# Second-order susceptibility of an anharmonic oscillator, and Miller's rule for $d_{33}$

Let the restoring force on a bound electron contain a term quadratic in the displacement. That term fixes the second-order susceptibility $\chi^{(2)}$ and ties it to the linear susceptibility $\chi^{(1)}$ at three frequencies. This page derives the result twice, lists the premises of each derivation, and uses the result to carry $d_{33}$ of a model polar oxide from a fundamental wavelength of 1064 nm to 1550 nm.

## Conventions and result

All motion and all fields lie along the polar axis $z$. The charge of the electron is $-e$ with $e>0$, its mass is $m$, and there are $N$ identical oscillators per volume. The displacement $x$ obeys

$$\ddot x+2\gamma\dot x+\omega_0^2x+ax^2=-\frac{e}{m}E(t),\qquad \gamma>0. \tag{1}$$

The field $E$ in (1) is taken to be the macroscopic field, and the polarisation is $P=-Nex$. Two tones with distinct positive frequencies are written as

$$E(t)=E_1e^{-i\omega_1t}+E_2e^{-i\omega_2t}+\text{c.c.}$$

For any quantity, $P(\omega)$ means the coefficient of $e^{-i\omega t}$. With $\omega_3=\omega_1+\omega_2$, the susceptibilities are defined by

$$P^{(1)}(\omega)=\varepsilon_0\chi^{(1)}(\omega)E(\omega),\qquad P^{(2)}(\omega_3)=2\varepsilon_0\chi^{(2)}(\omega_3;\omega_1,\omega_2)E_1E_2 .$$

For second-harmonic generation from a single tone, the definition is $P^{(2)}(2\omega)=\varepsilon_0\chi^{(2)}(2\omega;\omega,\omega)E(\omega)^2$, without the factor 2. The coefficient $d_{33}$ is $\tfrac12\chi^{(2)}_{zzz}(2\omega;\omega,\omega)$.

With the resonance denominator

$$D(\omega)=\omega_0^2-\omega^2-2i\gamma\omega, \tag{2}$$

the result is

$$\chi^{(2)}(\omega_3;\omega_1,\omega_2)=\frac{Ne^3a}{\varepsilon_0m^2D(\omega_3)D(\omega_1)D(\omega_2)}, \tag{3}$$

$$\delta\equiv\frac{\chi^{(2)}(\omega_3;\omega_1,\omega_2)}{\chi^{(1)}(\omega_3)\chi^{(1)}(\omega_1)\chi^{(1)}(\omega_2)}=\frac{\varepsilon_0^2ma}{N^2e^3}. \tag{4}$$

The right side of (4) contains no frequency. This is Miller's rule for the model.

## Route one: classical expansion in powers of the field

**Separate the orders.** Replace $E$ by $\lambda E$ and seek the solution that grows out of $x=0$,

$$x=\lambda x_1+\lambda^2x_2+\dots$$

Insert this in (1) and collect equal powers of $\lambda$:

$$\ddot x_1+2\gamma\dot x_1+\omega_0^2x_1=-\frac{e}{m}E, \tag{5}$$

$$\ddot x_2+2\gamma\dot x_2+\omega_0^2x_2=-ax_1^2. \tag{6}$$

Equation (6) is again a driven harmonic oscillator. Its drive is the square of the first-order motion.

**First order.** On $e^{-i\omega t}$ the left side of (5) acts as multiplication by $D(\omega)$, because $\ddot x$ gives $-\omega^2$ and $2\gamma\dot x$ gives $-2i\gamma\omega$. Free oscillations decay since $\gamma>0$, so in the steady state

$$x_1(\omega)=-\frac{e}{m}\frac{E(\omega)}{D(\omega)}.$$

The linear polarisation $-Nex_1$ then gives

$$\chi^{(1)}(\omega)=\frac{Ne^2}{\varepsilon_0mD(\omega)}. \tag{7}$$

**Second order.** The square $x_1^2$ contains the frequency $\omega_3$ through the cross term, which occurs twice:

$$\left[x_1^2\right](\omega_3)=2x_1(\omega_1)x_1(\omega_2)=\frac{2e^2}{m^2}\frac{E_1E_2}{D(\omega_1)D(\omega_2)}.$$

Since $\omega_1$ and $\omega_2$ are distinct and positive, no other product of two tones falls on $\omega_3$. Dividing the drive in (6) by $D(\omega_3)$ gives

$$x_2(\omega_3)=-\frac{2ae^2}{m^2}\frac{E_1E_2}{D(\omega_3)D(\omega_1)D(\omega_2)}.$$

**Susceptibility.** Multiply by $-Ne$:

$$P^{(2)}(\omega_3)=\frac{2Nae^3}{m^2}\frac{E_1E_2}{D(\omega_3)D(\omega_1)D(\omega_2)}.$$

Division by $2\varepsilon_0E_1E_2$ yields (3). For a single tone, $x_1^2$ contains $x_1(\omega)^2$ once, and the definition of $\chi^{(2)}$ also lacks the factor 2. Hence (3) holds for the second harmonic with $\omega_1=\omega_2=\omega$.

**Miller's rule.** By (7), the product of the three linear susceptibilities is

$$\chi^{(1)}(\omega_3)\chi^{(1)}(\omega_1)\chi^{(1)}(\omega_2)=\frac{N^3e^6}{\varepsilon_0^3m^3D(\omega_3)D(\omega_1)D(\omega_2)}.$$

Dividing (3) by this product cancels all three denominators and leaves (4).

## Route two: quantum perturbation in the anharmonicity

This route starts from a Hamiltonian. It treats the field without expansion and expands in $a$ instead. Miller's rule comes out before any resonance denominator is written down.

**The quadratic system.** Let $H_q$ be a time-independent Hamiltonian, quadratic in the electron's $x$ and $p$ and in the coordinates and momenta of a bath that takes up energy. The system starts in thermal equilibrium under $H_q$. Write $q(t)$ for the electron's position operator evolving under $H_q$ alone.

The Heisenberg equations of a quadratic Hamiltonian are linear. The operator $q(t)$ is therefore a linear combination of the initial coordinates and momenta, and $[q(t),q(t')]$ is a number, not an operator. It depends on $t-t'$ because $H_q$ is constant in time.

To find this number, apply a force $F(t)$ through the energy $-Fx$. The Kubo formula gives the mean displacement

$$\langle x(t)\rangle=\frac{i}{\hbar}\int_{-\infty}^{t}[q(t),q(t')]F(t')\,dt'.$$

Let $G(s)$ be the displacement a time $s$ after a unit impulse of force per mass. The same mean displacement is then $\frac1m\int_{-\infty}^{t}G(t-t')F(t')\,dt'$. Comparison for arbitrary $F$ gives

$$[q(t),q(t')]=-\frac{i\hbar}{m}G(t-t'),\qquad t>t'. \tag{8}$$

**Add the optical field.** The field energy of the charge $-e$ is $+eE(t)x$, which is a force $-eE$. In a linear system this force shifts the position operator by a number:

$$x_0(t)=q(t)+\xi(t),\qquad \xi(t)=-\frac{e}{m}\int_0^\infty G(s)E(t-s)\,ds. \tag{9}$$

The linear polarisation is $P_1=-Ne\xi$. With the kernel $K(s)=(Ne^2/m)G(s)$ it reads

$$P_1(t)=\int_0^\infty K(s)E(t-s)\,ds,\qquad \int_0^\infty K(s)e^{i\omega s}ds=\varepsilon_0\chi^{(1)}(\omega). \tag{10}$$

**Add the anharmonic energy.** The force term $-max^2$ belongs to the potential energy $V=\tfrac13max^3$. To first order in $V$, the mean position changes by

$$\Delta(t)=-\frac{i}{\hbar}\int_{-\infty}^{t}\langle[x_0(t),\tfrac13max_0(t')^3]\rangle\,dt'.$$

The commutator of $x_0(t)$ with $x_0(t')$ equals (8), since $\xi$ is a number. A numerical commutator obeys the rule of differentiation, so

$$[x_0(t),x_0(t')^3]=3x_0(t')^2[x_0(t),x_0(t')]=-\frac{3i\hbar}{m}G(t-t')x_0(t')^2 .$$

Inserting this, and using $i\cdot(-i)=1$, gives

$$\Delta(t)=-a\int_0^\infty G(s)\langle x_0(t-s)^2\rangle\,ds. \tag{11}$$

**Remove the fluctuations.** In equilibrium $\langle q\rangle=0$, because $H_q$ is unchanged when all coordinates and momenta reverse sign. The variance $\langle q^2\rangle=\sigma^2$ is constant in time. Therefore

$$\langle x_0^2\rangle=\xi^2+\sigma^2 .$$

The term $\sigma^2$ produces a static displacement that does not depend on the field, so it does not enter $\chi^{(2)}$. The term $\xi^2$ is quadratic in the field.

**Read off Miller's rule.** The field-dependent second-order polarisation is $P_2=-Ne\Delta$ with $\xi^2=P_1^2/(N^2e^2)$ and $G=mK/(Ne^2)$:

$$P_2(t)=\int_0^\infty K(s)\left[\frac{ma}{N^2e^3}P_1(t-s)^2\right]ds. \tag{12}$$

Comparison with (10) shows what this means. The medium responds linearly, with its usual kernel, to an effective field $(ma/N^2e^3)P_1^2$.

At the sum frequency, the coefficient of $P_1^2$ is $2\varepsilon_0^2\chi^{(1)}(\omega_1)\chi^{(1)}(\omega_2)E_1E_2$. Equation (12) then becomes

$$P_2(\omega_3)=\varepsilon_0\chi^{(1)}(\omega_3)\,\frac{ma}{N^2e^3}\,2\varepsilon_0^2\chi^{(1)}(\omega_1)\chi^{(1)}(\omega_2)E_1E_2 .$$

Division by $2\varepsilon_0E_1E_2$ gives (4).

**Insert the damping law.** Let the bath be such that $\ddot G+2\gamma\dot G+\omega_0^2G$ is a unit impulse at $s=0$, with $0<\gamma<\omega_0$. Then, for $s>0$,

$$G(s)=e^{-\gamma s}\,\frac{\sin\Omega s}{\Omega},\qquad \Omega^2=\omega_0^2-\gamma^2,$$

and its transform is

$$\int_0^\infty G(s)e^{i\omega s}ds=\frac{1}{(\gamma-i\omega)^2+\Omega^2}=\frac{1}{D(\omega)}.$$

By (10) this reproduces (7). Putting (7) into (4) for each of the three frequencies gives (3).

## What each route assumes

Both routes assume identical oscillators that do not interact, a driving field equal to the macroscopic field, a single coordinate coupled to light, and a quadratic force with constant $a$.

| | Route one | Route two |
|---|---|---|
| Description | classical coordinate | quantum operator with a harmonic bath |
| Expanded in | field, to second order | anharmonicity $a$, to first order |
| Damping used for (4) | $2\gamma\dot x$ with $\gamma>0$ | any decaying kernel $G$ of the quadratic system |
| Damping used for (3) | $2\gamma\dot x$ with $\gamma>0$ | the same law with $0<\gamma<\omega_0$ |
| Initial state | forgotten through damping | thermal equilibrium of $H_q$ |

The truncations differ in meaning. In route one the source in (6) is linear in $a$, so the classical $\chi^{(2)}$ has no terms of higher order in $a$. In route two, terms of higher order in $a$ are dropped, and these can mix the fluctuations with the field.

The premise of a single kind of oscillator matters for (4). Suppose a second, purely harmonic kind adds $\chi_B$ to the linear susceptibility $\chi_A$ of the anharmonic kind. Then $\chi^{(2)}=\delta_A\chi_A(\omega_3)\chi_A(\omega_1)\chi_A(\omega_2)$, and the ratio formed with the total susceptibility is

$$\delta=\frac{\delta_A}{[1+r(\omega_3)][1+r(\omega_1)][1+r(\omega_2)]},\qquad r=\frac{\chi_B}{\chi_A}.$$

It is independent of frequency if $r$ is, and it can vary if $r$ varies.

## Carrying $d_{33}$ from 1064 nm to 1550 nm

Let $\omega_A$ and $\omega_B$ be the fundamental frequencies at the first and second wavelength. Since $\delta$ is the same at both, (4) gives

$$\frac{|d_{33}(\omega_B)|}{|d_{33}(\omega_A)|}=\frac{|\chi^{(1)}(2\omega_B)|\,|\chi^{(1)}(\omega_B)|^2}{|\chi^{(1)}(2\omega_A)|\,|\chi^{(1)}(\omega_A)|^2}. \tag{13}$$

For a transparent, nonmagnetic crystal with $z$ as a principal axis, $\chi^{(1)}=n_z^2-1$. Under the premises above, scaling $d_{33}$ of a crystal such as LiNbO$_3$ thus takes one known $d_{33}$ and the index $n_z$ at four frequencies.

The numbers here belong to a model polar oxide. Its assumed parameters are

- a resonance energy $\hbar\omega_0$ of 6.5 eV and a damping energy $\hbar\gamma$ of 0.05 eV,
- an oscillator density $N$ of 10²³ cm$^{-3}$, with the free-electron mass for $m$,
- a magnitude of $d_{33}$ of 5 pm/V at the 1064 nm fundamental.

Equations (7) and (13) then give:

| Fundamental (nm) | $\hbar\omega$ (eV) | $\lvert\chi^{(1)}(\omega)\rvert$ | $\lvert\chi^{(1)}(2\omega)\rvert$ | $\lvert d_{33}\rvert$ (pm/V) |
|---|---|---|---|---|
| 1064 | 1.17 | 3.37 | 3.74 | 5 |
| 1550 | 0.800 | 3.31 | 3.47 | 4.48 |

The coefficient falls by a factor of 0.896. Both the fundamental and the second harmonic move away from the resonance, so all three linear susceptibilities in (13) become smaller.

A short estimate follows from (3) with $\gamma=0$ and $\omega\ll\omega_0$. The second harmonic contributes $4\omega^2/\omega_0^2$ and the two fundamental factors contribute $2\omega^2/\omega_0^2$, so $d_{33}\propto1+6\omega^2/\omega_0^2$ to first order in $\omega^2/\omega_0^2$. To the same order,

$$\frac{d_{33}(\omega_B)}{d_{33}(\omega_A)}\approx1-6\,\frac{\omega_A^2-\omega_B^2}{\omega_0^2},$$

which gives 0.898, within one percent of the factor from (13).

The expansion to first order in $\omega^2/\omega_0^2$ is plotted against the full scaling (13) as the second fundamental wavelength varies, with $\hbar\omega_0=$ 6.5 eV, $\hbar\gamma=$ 0.05 eV and $|d_{33}|=$ 5 pm/V at 1064 nm held fixed. The two curves nearly coincide from 1064 nm towards longer wavelengths. Towards shorter wavelengths the full result rises more steeply, and the estimate falls increasingly below it.

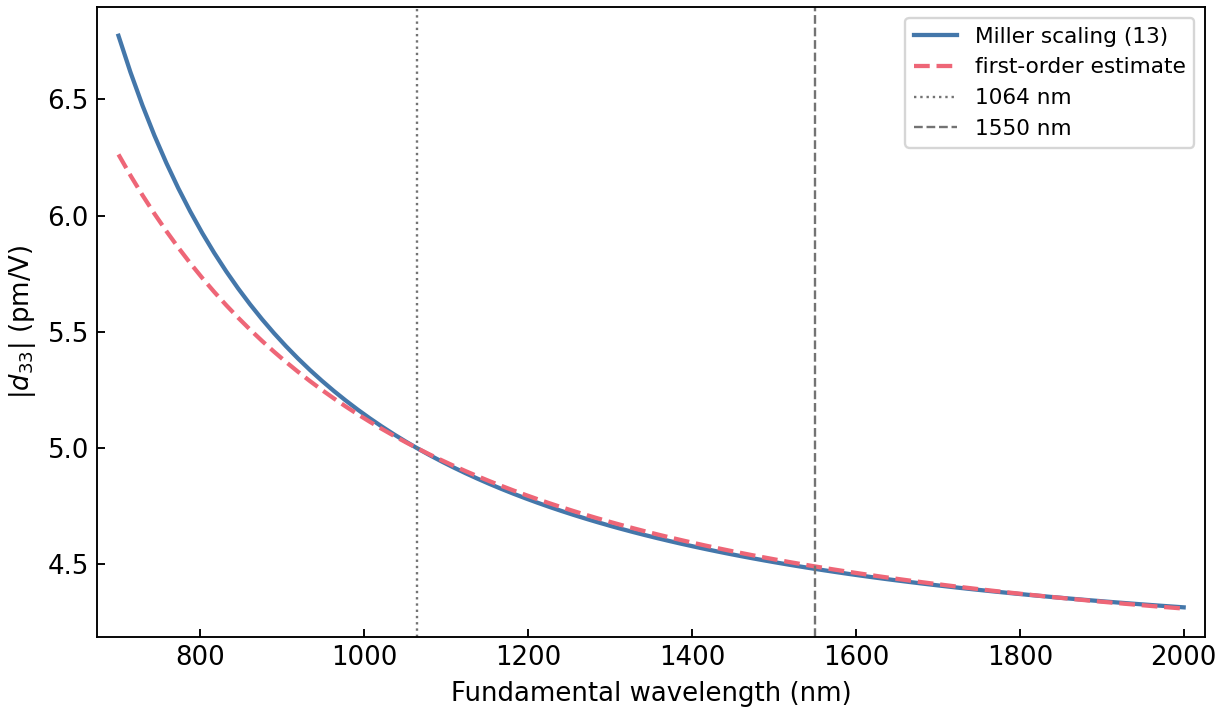

**The anharmonic coefficient.** From (4), the model has $\delta=$ 0.235 pm/V. This value refers to $\chi^{(2)}$; a ratio formed with $d_{33}$ is half as large. Solving (4) for the coefficient gives $a=\delta N^2e^3/(\varepsilon_0^2m)=$ 1.35 × 10⁴¹ m$^{-1}$ s$^{-2}$.

A clearer measure is the length $\ell=\omega_0^2/a$, the displacement at which the quadratic and linear restoring forces have equal magnitude. Here $\ell=$ 0.721 nm.

**The two expansions in the model.** For an assumed field amplitude of 10⁷ V/m at 1064 nm, the linear displacement amplitude $eE/(m|D(\omega_A)|)$ is 2.58 × 10⁻⁵ of $\ell$. This small ratio supports the field expansion of route one.

For route two, consider zero temperature and vanishing damping, where $\sigma=\sqrt{\hbar/(2m\omega_0)}$. The dimensionless measure of $a$ is then $a\sigma/\omega_0^2=\sigma/\ell$, which equals 0.106. Reversing the signs of $x$, $a$ and $e$ together leaves the dynamics unchanged and shows that $\chi^{(2)}$ is odd in $a$. The first correction from fluctuations is therefore of relative order $(\sigma/\ell)^2$, which is 0.0113, times a numerical coefficient that depends on the frequencies in units of $\omega_0$.